# Linear Kohn anomalies of Dirac bands and their logarithmic form in an armchair nanotube

**Student:** A Kohn anomaly is a non-analytic point of a phonon dispersion, where the phonon wavevector connects two points of the Fermi surface. But the Fermi surface of a half-filled honeycomb lattice is just two points, with zero density of states. How can that produce an anomaly?

**Lecturer:** A phonon near $\Gamma$ connects each point to itself, and a phonon near $K$ connects one to the other. We will show that both give a cusp, $\omega=\omega_0+\alpha|\mathbf q|$, with $\mathbf q$ measured from $\Gamma$ or $K$. Then we will roll the sheet into a tube, and the cusp will become a logarithm.

## Premises

**Lecturer:** There are five premises.

1. The lattice is a flat honeycomb of $N$ cells, with sublattices $A$ and $B$, atomic mass $M$, bond length $b$ and cell area $A_c=3\sqrt3\,b^2/2$. The atoms move in the plane.
2. The electrons are independent and spin degenerate, with one orbital per atom, at half filling and zero temperature. The Hamiltonian consists of nearest-neighbour elements $-t+\eta\,\delta b$, where $t>0$ and $\delta b$ is the stretch of the bond.
3. The response is static: frequencies are defined by second derivatives of the ground-state energy.
4. Within a wavevector cutoff $\Lambda$ of the Fermi points, the bands are replaced by cones and the electron–phonon matrices by their values at those points. We take $q=|\mathbf q|\ll\Lambda\ll1/b$.
5. All other forces are short-range springs with the symmetry of the lattice. The patterns constructed below are normal modes, a degenerate pair of frequency $\omega_\Gamma>0$ and a single mode of frequency $\omega_K>0$. No other mode at the same wavevector shares these frequencies.

**Student:** I object to the third. A phonon oscillates, so its energy should appear in the denominators.

**Lecturer:** That premise fixes which quantity we calculate. It is the force constant of the Born–Oppenheimer energy surface, the quantity defined by static density functional perturbation theory, and $\omega$ means the frequency belonging to that force constant. By the second premise, $t$ and $\eta$ stand for the whole potential felt by an electron, so no further self-consistent term arises.

## The static self-energy

**Lecturer:** Displace the atom of sublattice $s$ at position $\mathbf r$ by

$$\mathbf u_s(\mathbf r)=\xi\,\mathbf e_s\,e^{i\mathbf Q\cdot\mathbf r}+\text{c.c.},\qquad |\mathbf e_A|^2+|\mathbf e_B|^2=1,$$

where $2\mathbf Q$ is not a reciprocal lattice vector; we reach $\Gamma$ as a limit. The kinetic energy per cell is $M|\dot\xi|^2$, so the harmonic potential energy per cell is $M\omega^2|\xi|^2$.

The first-order change of the Hamiltonian is $\xi D+\xi^*D^\dagger$. The vertex $D$ takes an electron from wavevector $\boldsymbol\kappa$ to $\boldsymbol\kappa+\mathbf Q$. With band labels $\lambda,\lambda'$, energies $\varepsilon$ and occupations $f$, second-order perturbation theory gives

$$M\omega^2=\Phi(\mathbf Q)+\Pi(\mathbf Q),\qquad \Pi=\frac2N\sum_{\boldsymbol\kappa,\lambda,\lambda'}|D_{\lambda'\lambda}|^2\,\frac{f_{\lambda\boldsymbol\kappa}-f_{\lambda',\boldsymbol\kappa+\mathbf Q}}{\varepsilon_{\lambda\boldsymbol\kappa}-\varepsilon_{\lambda',\boldsymbol\kappa+\mathbf Q}}.\tag{1}$$

The term $\Phi$ contains the springs. It also contains the ground-state expectation value of the part of the Hamiltonian that is quadratic in the displacements. Both are short-ranged, so $\Phi$ is smooth in $\mathbf Q$.

**Student:** Is that 2 the spin, or the complex conjugate?

**Lecturer:** The spin. The second-order energy is a sum over pairs of one occupied and one empty state. Written with $f-f'$ over all ordered pairs, it acquires a factor $1/2$. The terms $\xi D$ and $\xi^*D^\dagger$ contribute equally and cancel that factor.

## Cones and vertices

**Lecturer:** The bonds from an $A$ atom are $\mathbf b_j=b\,\hat{\mathbf n}_j$, with $\hat{\mathbf n}_j=(-\sin\varphi_j,\cos\varphi_j)$ and $\varphi_j=2\pi j/3$ for $j=0,1,2$. Bloch phases refer to the actual atomic positions, so

$$H_{AB}(\boldsymbol\kappa)=-t\sum_j e^{i\boldsymbol\kappa\cdot\mathbf b_j}.$$

Put $\mathbf K=\bigl(4\pi/(3\sqrt3\,b),\,0\bigr)$ and label the two valleys $\tau\mathbf K$ by $\tau=\pm1$. Then $e^{i\tau\mathbf K\cdot\mathbf b_j}=e^{-i\tau\varphi_j}$. These three phases sum to zero, so the bands touch there. We also need the sum

$$\mathbf S_\tau=\sum_j\hat{\mathbf n}_j\,e^{-i\tau\varphi_j}=\tfrac32\,(i\tau,\,1).\tag{2}$$

For $\boldsymbol\kappa=\tau\mathbf K+\mathbf k$, first order in $\mathbf k$ gives $H_{AB}=-itb\,\mathbf k\cdot\mathbf S_\tau=\beta(\tau k_x-ik_y)$, where $\beta=3tb/2=\hbar v_F$ defines the Fermi velocity. In terms of Pauli matrices on the sublattices, $H=\beta(\tau k_x\sigma_x+k_y\sigma_y)$.

Now multiply the spinors of valley $-\mathbf K$ by $\sigma_y$, which reverses the sign of $\sigma_x$. Both valleys then have

$$H=\beta\,\mathbf k\cdot\boldsymbol\sigma,\qquad \varepsilon_\pm=\pm\beta k,\qquad |\pm,\theta\rangle=\frac1{\sqrt2}\begin{pmatrix}1\\ \pm e^{i\theta}\end{pmatrix},\tag{3}$$

with $\theta$ the polar angle of $\mathbf k$.

**Student:** And the coupling is another free parameter at each phonon wavevector?

**Lecturer:** Both couplings follow from $\eta$. To first order a bond stretches by $\hat{\mathbf n}_j\cdot(\mathbf u_B-\mathbf u_A)$. Taking this between Bloch states gives $D_{AA}=D_{BB}=0$ and

$$\begin{aligned}D_{AB}&=\eta\sum_j\hat{\mathbf n}_j\cdot\left[\mathbf e_B\,e^{i(\boldsymbol\kappa+\mathbf Q)\cdot\mathbf b_j}-\mathbf e_A\,e^{i\boldsymbol\kappa\cdot\mathbf b_j}\right],\\ D_{BA}&=\eta\sum_j\hat{\mathbf n}_j\cdot\left[\mathbf e_B\,e^{-i\boldsymbol\kappa\cdot\mathbf b_j}-\mathbf e_A\,e^{-i(\boldsymbol\kappa+\mathbf Q)\cdot\mathbf b_j}\right].\end{aligned}\tag{4}$$

The optical modes at $\Gamma$ have $\mathbf e_A=-\mathbf e_B=\hat{\mathbf e}/\sqrt2$, with $\hat{\mathbf e}$ a real unit vector. At $\boldsymbol\kappa=\tau\mathbf K$ we find $D_{AB}=D_{BA}^*=-\sqrt2\,\eta\,\hat{\mathbf e}\cdot\mathbf S_\tau$. In the basis of (3) this reads

$$D_\Gamma=\tau\,d_\Gamma\,(e_x\sigma_y-e_y\sigma_x),\qquad d_\Gamma=\frac{3\eta}{\sqrt2}.\tag{5}$$

For the zone corner take $\mathbf Q=-2\mathbf K$. It is equivalent to $\mathbf K$, because $3\mathbf K$ is a reciprocal lattice vector, and it carries $\boldsymbol\kappa=\mathbf K$ to $-\mathbf K$. The two lines of (4) become equal:

$$D_{AB}=D_{BA}=\eta\,(\mathbf e_B\cdot\mathbf S_--\mathbf e_A\cdot\mathbf S_+).$$

Choose $\mathbf e_A=-\mathbf S_-/3$ and $\mathbf e_B=\mathbf S_+/3$. Since $\mathbf S_+\cdot\mathbf S_-=|\mathbf S_\pm|^2=9/2$, this pattern is normalised and the vertex is $3\eta\,\sigma_x$. The final state lies in valley $-\mathbf K$, so the change of basis multiplies the vertex by $\sigma_y$ from the left:

$$D_K=-i\,d_K\,\sigma_z,\qquad d_K=3\eta.\tag{6}$$

**Student:** You picked that pattern to suit yourself. There are four in-plane modes at $K$.

**Lecturer:** The vertex is the Hermitian scalar product of $(\mathbf e_A,\mathbf e_B)$ with one fixed vector, $\eta(-\mathbf S_-,\mathbf S_+)$. I chose the pattern parallel to that vector. The three patterns orthogonal to it have zero vertex between the Fermi points.

To compare the couplings, define the average over the four pairs of bands, $\langle D^2\rangle=\frac14\sum_{\lambda\lambda'}|D_{\lambda'\lambda}|^2=\frac14\operatorname{Tr}D^\dagger D$. Each vertex is $d$ times a unitary $2\times2$ matrix, so $\langle D^2\rangle=d^2/2$ and

$$\langle D_\Gamma^2\rangle=\tfrac94\eta^2,\qquad \langle D_K^2\rangle=\tfrac92\eta^2=2\langle D_\Gamma^2\rangle.\tag{7}$$

## The integral over the cones

**Lecturer:** Move the phonon wavevector by $\mathbf q$ from $\Gamma$ or from $-2\mathbf K$. The electron goes from $\mathbf k$ to $\mathbf k'=\mathbf k+\mathbf q$, each measured from its own Fermi point. The lower band is full and the upper band is empty, so the interband terms are the ones that survive in (1). Their denominators have magnitude $\beta(k+k')$.

Let $g$ count the cone-to-cone channels. At $\Gamma$ each valley scatters into itself, so $g=2$. The zone-corner phonon takes $\mathbf K$ to $-\mathbf K$, but it takes $-\mathbf K$ to the zone centre, where the energies are $\pm3t$. Hence $g=1$.

**Student:** You have lost the return trip from $-\mathbf K$ to $\mathbf K$.

**Lecturer:** That is the work of $\xi^*D^\dagger$, which (1) already includes.

Next come the matrix elements. Rotating $\mathbf k$, $\hat{\mathbf e}$ and the spinors together leaves (3), (5) and (6) unchanged, so we may put $\mathbf q$ along $x$. The longitudinal optical (LO) mode then couples through $\sigma_y$, the transverse (TO) mode through $\sigma_x$, and the $K$ mode through $\sigma_z$. The spinors in (3) give the weights $w_i=|\langle+,\theta'|\sigma_i|-,\theta\rangle|^2$:

$$w_y=\cos^2\frac{\theta+\theta'}2,\qquad w_x=\sin^2\frac{\theta+\theta'}2,\qquad w_z=\cos^2\frac{\theta-\theta'}2.\tag{8}$$

The product of the LO and TO matrix elements is proportional to $\sin(\theta+\theta')$. It is odd in $k_y$ and integrates to zero, so the cones do not mix these two modes.

Exchanging the two bands gives the same weights, and hence a factor 2 besides the spin. Replacing $N^{-1}\sum$ by $A_c\int d^2k/(2\pi)^2$, we obtain

$$\Pi_{\rm cone}=-\frac{4gA_cd^2}{\beta}\,J_i,\qquad J_i=\int_{k+k'<2\Lambda}\frac{d^2k}{(2\pi)^2}\,\frac{w_i}{k+k'}.\tag{9}$$

**Student:** That integral grows like $\Lambda$. How can anything independent of the cutoff come out?

**Lecturer:** We evaluate it with the cutoff in place. The curves of constant $k+k'$ are ellipses, so use elliptic coordinates. Write the midpoint $\mathbf p=(\mathbf k+\mathbf k')/2$ as a complex number,

$$p_x+ip_y=\frac q2\cosh\zeta,\qquad \zeta=\mu+i\nu,\qquad \mu\ge0,\quad 0\le\nu<2\pi.$$

Subtracting and adding $q/2$ gives $ke^{i\theta}=q\sinh^2(\zeta/2)$ and $k'e^{i\theta'}=q\cosh^2(\zeta/2)$. Their moduli are $\frac q2(\cosh\mu\mp\cos\nu)$, and the Jacobian is $|\frac q2\sinh\zeta|^2$. Therefore

$$k+k'=q\cosh\mu,\qquad d^2k=kk'\,d\mu\,d\nu.$$

Taking square roots and multiplying gives, up to overall signs,

$$\sqrt{kk'}\,e^{i(\theta+\theta')/2}=\frac q2(\sinh\mu\cos\nu+i\cosh\mu\sin\nu),$$

$$\sqrt{kk'}\,e^{i(\theta-\theta')/2}=\frac q2(\sinh\mu+i\sin\nu).$$

The squares of the real and imaginary parts supply the weights (8):

$$kk'w_y=\frac{q^2}4\sinh^2\mu\cos^2\nu,\qquad kk'w_x=\frac{q^2}4\cosh^2\mu\sin^2\nu,\qquad kk'w_z=\frac{q^2}4\sinh^2\mu.$$

The integrals now factorise, and the upper limit is given by $\cosh\mu_0=2\Lambda/q$. Using $\sinh^2\mu/\cosh\mu=\cosh\mu-1/\cosh\mu$,

$$J_z=\frac q{8\pi}\int_0^{\mu_0}\frac{\sinh^2\mu}{\cosh\mu}\,d\mu=\frac q{8\pi}\left[\sinh\mu_0-\arctan(\sinh\mu_0)\right].$$

Here $q\sinh\mu_0=\sqrt{4\Lambda^2-q^2}$ and $\arctan(\sinh\mu_0)=\pi/2-\arcsin(q/2\Lambda)$. In $J_y$ and $J_x$ the factors $\cos^2\nu$ and $\sin^2\nu$ average to $1/2$. Thus

$$\begin{aligned}J_z&=\frac1{8\pi}\left[\sqrt{4\Lambda^2-q^2}+q\arcsin\frac q{2\Lambda}\right]-\frac q{16},\\ J_y&=\frac12J_z,\qquad J_x=\frac{\sqrt{4\Lambda^2-q^2}}{16\pi}.\end{aligned}\tag{10}$$

Everything containing $\Lambda$ is a power series in $q^2=q_x^2+q_y^2$. The term $-q/16$ is free of $\Lambda$, and it is not analytic in the vector $\mathbf q$. That term is the anomaly, and $J_x$ lacks it.

## The slopes

**Student:** The states outside your ellipse might supply a linear term too, and cancel it.

**Lecturer:** Outside the ellipse neither $k$ nor $k'$ vanishes, so the integrand is smooth in $\mathbf q$. The boundary is $p^2-(\mathbf p\cdot\mathbf q)^2/4\Lambda^2=\Lambda^2-q^2/4$, which is smooth in $\mathbf q$ as well. Those states therefore add a smooth function to $\Phi$, and a smooth function cannot cancel $|\mathbf q|$.

**Student:** It could still contain a term $\mathbf c\cdot\mathbf q$ with a constant vector $\mathbf c$.

**Lecturer:** At $K$ the threefold rotation leaves no nonzero in-plane vector invariant, so $\mathbf c=0$. At $\Gamma$, inversion reverses $\mathbf q$ and preserves both optical patterns, so their block of the force-constant matrix is even in $\mathbf q$. Couplings to other branches are at most of order $q$. By premise 5 they shift $\omega^2$ at order $q^2$.

Now insert (10) into (9). The LO mode has $g=2$ and the term $-q/32$, while the $K$ mode has $g=1$ and the term $-q/16$. The products agree, so both modes obey

$$M\omega^2=M\omega_0^2+\frac{A_cd^2}{4\beta}\,q+O(q^2).$$

All constants have been collected in $\omega_0$, which stands for $\omega_\Gamma$ or $\omega_K$. Substitute $d^2=2\langle D^2\rangle$ and $\beta=\hbar v_F$, and expand the square root for $\alpha q\ll\omega_0$:

$$\boxed{\;\omega=\omega_0+\alpha|\mathbf q|+O(q^2),\qquad \alpha=\frac{A_c\,\langle D^2\rangle}{4M\omega_0\,\hbar v_F}\;}\tag{11}$$

The slope is positive, so each anomaly is a conical minimum. The TO mode has no linear term. With (7) and $A_c/\beta=\sqrt3\,b/t$,

$$\alpha_\Gamma\omega_\Gamma=\frac{9\sqrt3\,b\,\eta^2}{16Mt},\qquad \boxed{\;\frac{\alpha_K\omega_K}{\alpha_\Gamma\omega_\Gamma}=\frac{\langle D_K^2\rangle}{\langle D_\Gamma^2\rangle}=2\;}\tag{12}$$

**Student:** So the 2 does not count the valleys.

**Lecturer:** The two valleys at $\Gamma$ are offset by the average of $\cos^2\nu$. The 2 in (12) is the ratio of squared vertices (7), which came from the nearest-neighbour premise.

## The armchair tube

**Student:** Then rolling up the sheet should keep the ratio, since the vertices stay the same.

**Lecturer:** Let us calculate it. Add a sixth premise: the tube has the same $t$, $\eta$ and polarisation vectors as the sheet, and rolling acts as a periodic boundary condition. For an $(m,m)$ armchair tube the axis is $x$ and the circumference is $C=3mb$ along $y$. We take phonons with wavevector along the axis, so the LO mode is the axial one.

The allowed transverse wavevectors are $k_y=2\pi l/C$ with integer $l$, and in (9)

$$\int\frac{d^2k}{(2\pi)^2}\;\longrightarrow\;\frac1C\sum_l\int\frac{dk_x}{2\pi}.$$

Since $K_y=0$, the line $l=0$ passes through both Fermi points, and the tube is metallic. On every other line $k+k'\ge4\pi/C$. For $q\ll2\pi/C$ those lines contribute smoothly, and we absorb them into $\Phi$.

On the line $l=0$ the angles $\theta$ and $\theta'$ are $0$ or $\pi$, which leaves two cases in (8).

- For $|p_x|>q/2$ the angles are equal. Then $w_y=w_z=1$, $w_x=0$ and $k+k'=2|p_x|$.
- For $|p_x|<q/2$ they differ by $\pi$. Then $w_y=w_z=0$, $w_x=1$ and $k+k'=q$.

This line therefore contributes

$$J_y=J_z=\frac2C\int_{q/2}^{\Lambda}\frac{dp_x}{2\pi}\,\frac1{2p_x}=\frac1{2\pi C}\ln\frac{2\Lambda}q,\qquad J_x=\frac1{2\pi C}.\tag{13}$$

The TO contribution is independent of $q$. For the other two modes, subtract the value at a reference wavevector $q_0\ll2\pi/C$, which removes the cutoff. Dropping the smooth terms that vanish with $q$ and $q_0$, we get

$$\boxed{\;M\omega^2(q)=M\omega^2(q_0)+L\ln\frac q{q_0},\qquad L=\frac{4gA_c\langle D^2\rangle}{\pi\hbar v_F\,C}\;}\tag{14}$$

**Student:** Why did the singularity get stronger?

**Lecturer:** The denominator is proportional to $k$ in both geometries. In the sheet the measure $k\,dk$ cancels it, so the region $k\lesssim q$ changes the integral by an amount proportional to $q$. On a line the measure is $dk$, and $\int dk/k$ is a logarithm cut off by $q$.

Notice also that $J_y=J_z$ on the line, where the sheet had $J_y=J_z/2$. Nothing offsets the two valleys any longer. By (7), $g\langle D^2\rangle=9\eta^2/2$ for both modes, and $A_c/(\beta C)=1/(\sqrt3\,mt)$, so

$$L_\Gamma=L_K=\frac{6\sqrt3\,\eta^2}{\pi\,m\,t}.\tag{15}$$

The ratio of the singular terms in $\omega^2$ is 2 in the sheet and 1 in the tube.

**Student:** But a logarithm has no lower bound. Your $\omega^2$ will turn negative.

**Lecturer:** It does, below

$$q_c=q_0\exp\left[-\frac{M\omega^2(q_0)}{L}\right].\tag{16}$$

Under our premises, which include zero temperature and static response, the infinitely long undistorted tube lowers its energy by distorting along these patterns. This is its Peierls instability.

## A numerical illustration

**Lecturer:** Take a model carbon tube with $m$ = 10 and $M$ = 12 amu. Assume $b$ = 1.4 Å, $t$ = 2.7 eV and $\eta$ = 4.5 eV/Å. Express frequencies as wavenumbers $\tilde\nu=\omega/2\pi c$, with $c$ the speed of light. At $q_0$ = 0.1 nm⁻¹, assume 1600 cm⁻¹ for the LO branch and 1300 cm⁻¹ for the $K$ branch. The results belong to this model.

The circumference is 4.20 nm, so $2\pi/C$ = 1.50 nm⁻¹, more than ten times $q_0$. The cone slope is $\hbar v_F$ = 5.67 eV Å. Equation (7) gives $\langle D_\Gamma^2\rangle$ = 45.6 eV²/Å² and $\langle D_K^2\rangle$ = 91.1 eV²/Å².

From (15), $L$ = 2.48 eV/Å². Each tenfold reduction of $q$ therefore lowers $\tilde\nu^2$ by $L\ln10/[M(2\pi c)^2]$ = 1.29 × 10⁵ cm⁻² on both branches. Equation (14) gives:

| $q$ (nm⁻¹) | LO branch near $\Gamma$ (cm⁻¹) | Branch near $K$ (cm⁻¹) |
|---|---|---|
| 0.1 | 1600 | 1300 |
| 0.01 | 1559 | 1249 |
| 0.001 | 1517 | 1196 |

By (16), the frequencies reach zero at 2 × 10⁻²¹ nm⁻¹ for the LO branch and at 9 × 10⁻¹⁵ nm⁻¹ for the $K$ branch.

**Student:** The $K$ branch still falls faster in the table. Isn't that the factor 2 again?

**Lecturer:** No. The two branches lose the same amount of $\tilde\nu^2$, and the same loss lowers a smaller frequency by more. The factor 2 belongs to the sheet. If we assign the same two assumed frequencies to $\omega_\Gamma$ and $\omega_K$ of the sheet, (11) gives slopes of 14.5 and 35.7 cm⁻¹ per nm⁻¹, whose ratio is $2\omega_\Gamma/\omega_K$ = 2.46.

Between the first and last rows of the table, those linear terms lower the sheet's branches by 1.4 cm⁻¹ at $\Gamma$ and 3.5 cm⁻¹ at $K$. Over the same interval the logarithm lowers the tube's branches by 83 cm⁻¹ and 104 cm⁻¹.

The wavevector $q$ runs over this interval on a logarithmic axis in the plot, which compares the tube's branches (14) for $m$ = 10 with the sheet's branches (11), at the same $M$, $b$, $t$ and $\eta$. As $q$ decreases, the sheet's branches level off at 1600 and 1300 cm⁻¹, and they look almost flat on this scale. The tube's branches keep falling, by nearly the same amount in each decade, and the $K$ branch falls somewhat faster because its frequency is lower.

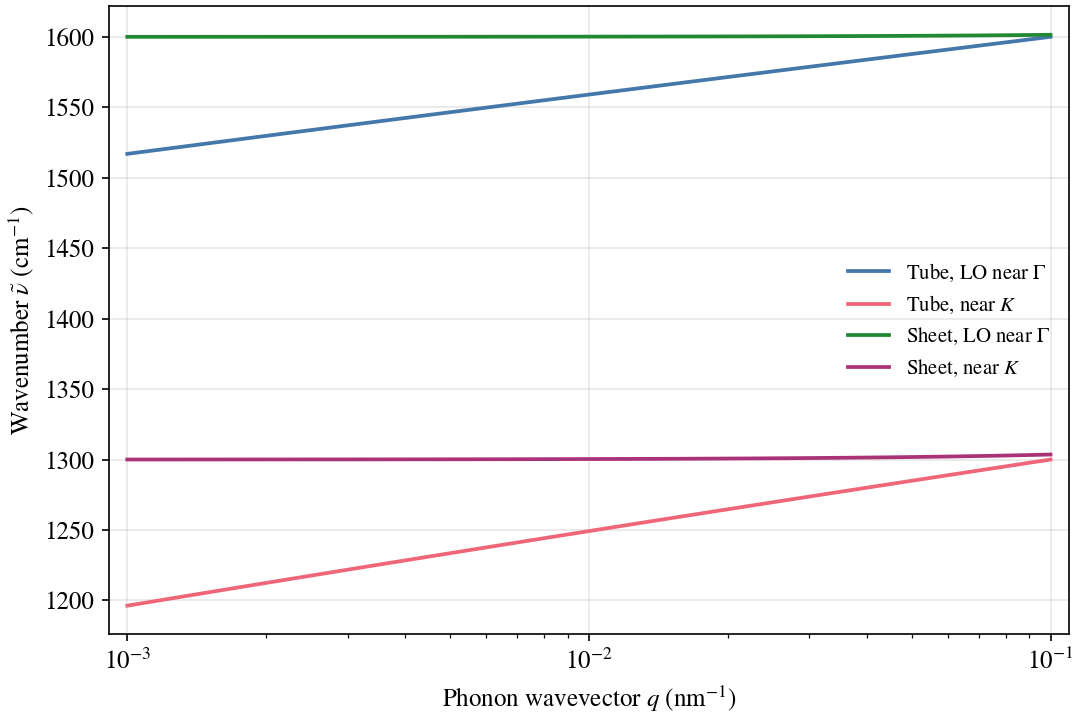

